\paragraph{What the formula presupposes.}
Heights $h$ are measured upward from the melt along the plume axis. A steady source feeds two small, equally calibrated monitors that face it at $h_1<h_2$, neither shadowing the other. The premise is that the deposition rate obeys
\begin{equation}
R(h)=\frac{A}{(h-z)^2},\qquad h>z,
\label{eq:law}
\end{equation}
where $A$ is a constant and $z<h_1$ is the height of the virtual source. Write $R_i=R(h_i)$, $d_i=h_i-z$, $s=\sqrt{R_1/R_2}$, and call $b=h_2-h_1$ the baseline. Both distances are positive, so $s=d_2/d_1=1+b/d_1>1$. Solving for $z$ gives
\begin{equation}
z=\frac{s h_1-h_2}{s-1}=h_1-\frac{b}{s-1}.
\label{eq:z}
\end{equation}
The other sign of the square root gives $(sh_1+h_2)/(s+1)$, which lies between the monitors and violates $z<h_1$.

For an aluminium plume monitored at 250 and 500~mm, take the illustrative readings $R_1=2.20$~nm/s and $R_2=0.50$~nm/s. Then $s=2.098$ and $z=22.2$~mm, with $d_1=228$~mm and $d_2=478$~mm.

\paragraph{Why the source strength drops out.}
The five quantities $z,h_1,h_2,R_1,R_2$ involve two dimensions, length and time, and so form three independent groups. With $\zeta=z/h_1$, $q=h_2/h_1$ and $s$,
\begin{equation}
\zeta=\frac{s-q}{s-1},\qquad
\frac{R_1}{R_2}=q^2\left[1+2\left(1-\frac1q\right)\zeta+O(\zeta^2)\right].
\end{equation}
A factor common to both rates, such as the film density or a shared sticking coefficient, cancels. Adding a constant to both heights adds it to $z$. The virtual source lies above the melt for $s>q$ and below it for $1<s<q$. The information on $z$ thus sits in the excess of $R_1/R_2$ over $q^2$: here 10\,\%, of which the linear term supplies 8.89 percentage points.

\paragraph{Three regimes of the rate ratio.}
Put $\rho=\ln(R_1/R_2)$, $\bar h=(h_1+h_2)/2$ and $\eta=(s-q)/(q-1)$. Equation~\eqref{eq:z} can then be written as $z=\bar h-(b/2)\coth(\rho/4)$ or as $z=h_1\eta/(1+\eta)$. The series $\coth x=1/x+x/3+O(x^3)$ and the geometric series give
\begin{equation}
\begin{aligned}
z&=\bar h-\frac{2b}{\rho}-\frac{b\rho}{24}+O(b\rho^3), && \rho\ll1,\\
z&=h_1\eta\,\bigl[1-\eta+O(\eta^2)\bigr], && |\eta|\ll1,\\
z&=h_1-\frac{b}{s}\left[1+\frac1s+O(s^{-2})\right], && s\gg1.
\end{aligned}
\end{equation}
Since $s-1=b/d_1$, the first line describes a short baseline and the third a long one, with the crossover at $b=d_1$, or $s=2$. The second line describes a source close to the melt. As $b\to0$ the first line becomes the local rule $z=h+2/(\mathrm{d}\ln R/\mathrm{d}h)$.

The aluminium readings lie just above the crossover, with $\rho=1.48$ and $\eta=0.0976$. The three truncated series give 22.1, 22.0 and 74.0~mm, against 22.2~mm from Eq.~\eqref{eq:z}.

\paragraph{What a longer baseline buys.}
Differentiating Eq.~\eqref{eq:z}, with $\mathrm{d}s=(s/2)\,\mathrm{d}\rho$, gives
\begin{equation}
\mathrm{d}z=\frac{d_1d_2}{2b}\,\mathrm{d}\rho+\frac{d_2}{b}\,\mathrm{d}h_1-\frac{d_1}{b}\,\mathrm{d}h_2 .
\label{eq:dz}
\end{equation}
Let the rates have independent relative errors of standard deviation $\varepsilon\ll b/(d_1+d_2)$. Then $\rho$ has standard deviation $\sqrt2\,\varepsilon$, and to first order
\begin{equation}
\sigma_z=\frac{\varepsilon d_1}{\sqrt2}\left(1+\frac{d_1}{b}\right).
\label{eq:sigma}
\end{equation}
For $b\ll d_1$ the error grows as $1/b$. For $b\gg d_1$ it approaches the floor $\varepsilon d_1/\sqrt2$, set by the nearer monitor. The two terms are equal at $b=d_1$, the same crossover as before.

An assumed $\varepsilon=1$\,\% gives $\sigma_z=3.08$~mm, against a floor of 1.61~mm. Independent errors in the two heights, each with an assumed standard deviation $\sigma_h=1$~mm, contribute $\sigma_h\sqrt{d_1^2+d_2^2}/b=2.12$~mm, to be added in quadrature.

\paragraph{When the far monitor can be too far.}
Suppose instead that both rates have the same small, independent absolute error $\sigma_R$. The relative error of $R_2$ is then $s^2$ times that of $R_1$, and Eq.~\eqref{eq:dz} gives
\begin{equation}
\sigma_z=\frac{\sigma_R}{R_1}\,\frac{d_1}{2}\,f(s),\qquad
f(s)=\frac{s\sqrt{1+s^4}}{s-1}.
\end{equation}
At fixed $h_1$ this diverges at both ends, since $f\sim\sqrt2/(s-1)$ as $s\to1$ and $f\sim s^2$ as $s\to\infty$. Setting $\mathrm{d}\ln f/\mathrm{d}s=0$ gives $s^4(2s-3)=1$. The left side is negative below $s=3/2$ and increases above it, so there is a single minimum, at $s=1.58$. For the aluminium plume this places the far monitor at $h_2=z+sd_1=382$~mm. At 500~mm the error is 1.18 times the minimum.

\paragraph{A wide source reads low.}
Replace the point by a uniform disc of radius $a$, centred on and normal to the axis at height $z_0<h_1$. It emits by the cosine law, and the atoms fly without collisions. Put $D_i=h_i-z_0$, and let $\Delta=z-z_0$ be the error made by applying Eq.~\eqref{eq:z} nonetheless. Each ring of radius $r$ contributes with two cosines and an inverse square, so at axial distance $D$
\begin{equation}
R=R_0\int_0^a\frac{2D^2r\,\mathrm{d}r}{(D^2+r^2)^2}=R_0\,\frac{a^2}{D^2+a^2},
\end{equation}
where $R_0$ is the rate as $D\to0$. Hence $s=y_2/y_1$ with $y_i=\sqrt{D_i^2+a^2}$, and
\begin{equation}
\Delta=\frac{D_1y_2-D_2y_1}{y_2-y_1}=-a^2\,\frac{y_1+y_2}{D_1y_2+D_2y_1}<0 .
\label{eq:disc}
\end{equation}
The last step uses $D_1^2y_2^2-D_2^2y_1^2=-a^2(y_2^2-y_1^2)$. Define the harmonic, geometric and arithmetic means $D_H=2D_1D_2/(D_1+D_2)$, $D_G=\sqrt{D_1D_2}$ and $D_A=(D_1+D_2)/2$. Expanding the square roots gives
\begin{equation}
\begin{aligned}
\Delta&=-\frac{a^2}{D_H}\left[1-\frac{a^2b^2}{4D_G^4}+\dots\right], && a\ll D_1,\\
\Delta&=-\frac{a^2}{D_A}\left[1+\frac{b^2}{4a^2}+\dots\right], && a\gg D_2 .
\end{aligned}
\end{equation}
Both limits are quadratic in $a$, and the crossover changes the mean in the denominator. The two relative corrections have equal magnitude at $a=D_G$, where Eq.~\eqref{eq:disc} gives $\Delta=-a^2/D_G$.

For the model numbers, set $z_0$ to the 22.2~mm found above. The crossover radius is then 330~mm, and an assumed radius $a=15$~mm lowers the inferred height by 0.729~mm.

\paragraph{Scattering reads high.}
Return to a point at $z_0$, and let a gas remove atoms with a constant mean free path $\lambda$, no scattered atom reaching either monitor. Then $R\propto e^{-D/\lambda}/D^2$, so
\begin{equation}
s=\frac{D_2}{D_1}\,e^{b/(2\lambda)},\qquad \Delta=D_1-\frac{b}{s-1}>0 .
\end{equation}
Expanding in $1/\lambda$ for weak attenuation, and in $e^{-b/(2\lambda)}$ for strong attenuation, gives
\begin{equation}
\begin{aligned}
\Delta&=\frac{D_1D_2}{2\lambda}\left[1-\frac{D_1+D_2}{4\lambda}+\dots\right], && \lambda\gg D_2,\\
\Delta&=D_1\left[1-\frac{b}{D_2}\,e^{-b/(2\lambda)}+\dots\right], && \lambda\ll b .
\end{aligned}
\end{equation}
Strong attenuation thus drives the inferred source up to the nearer monitor. The leading terms cross at $\lambda=D_2/2$, here 239~mm. An assumed $\lambda=20$~m raises the inferred height by 2.70~mm.

A point source on the melt itself reproduces the aluminium rate ratio if $\lambda=b/\ln[R_1/(q^2R_2)]=2.62$~m. Two rates therefore fix $A$ and $z$ without testing Eq.~\eqref{eq:law}. A third height supplies a test, because that law makes $R^{-1/2}$ linear in $h$.

\paragraph{Rescaling the arrangement.}
For $a\ll D_1$ and $\lambda\gg D_2$ the two shifts add at leading order:
\begin{equation}
\Delta\simeq-\frac{a^2}{D_H}+\frac{D_1D_2}{2\lambda}.
\end{equation}
They cancel at $\lambda=D_1^2D_2^2/[a^2(D_1+D_2)]$, which is 74.6~m for the model disc.

Now multiply $D_1$ and $D_2$ by $k$ at fixed $a$, $\lambda$ and $\varepsilon$. At leading order the disc shift scales as $1/k$, the random error of Eq.~\eqref{eq:sigma} as $k$, and the scattering shift as $k^2$. With the assumed parameters, the magnitude of the disc shift exceeds the random error below $k=0.487$, and the scattering shift exceeds it above $k=1.13$. The monitors at 250 and 500~mm, with $k=1$, lie between these crossovers, where the model's random error is larger than either shift.

The random error is the highest of the three lines in the figure only in the narrow window between the marked crossovers, with the disc shift dominating at shorter distances and the scattering shift at longer ones. The lines are the leading-order magnitudes against $k$ at fixed $a=15$~mm, $\lambda=20$~m and $\varepsilon=1$\,\%, and on the logarithmic axes their slopes are $-1$ for the disc, $1$ for the random error and $2$ for scattering. Moving the monitors closer therefore reduces the largest of the three errors only down to $k=0.487$, where it is 1.50~mm.

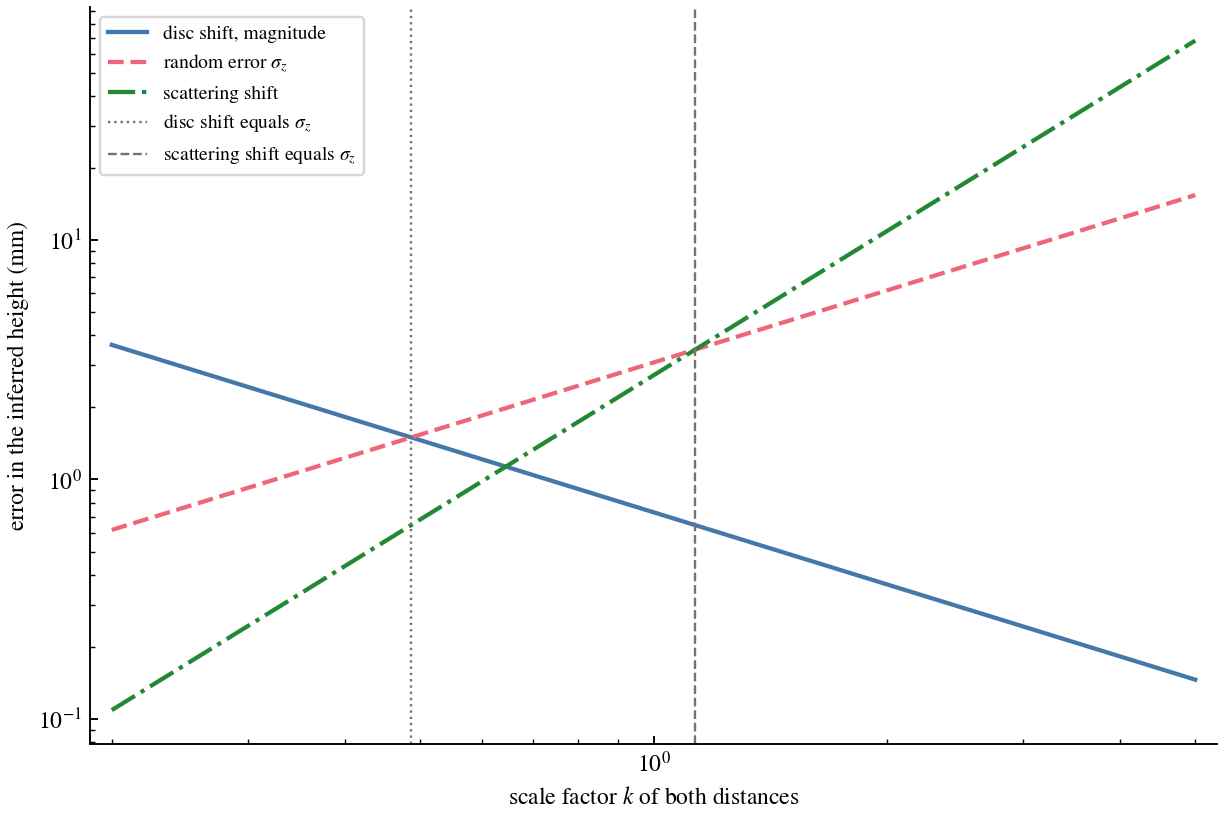

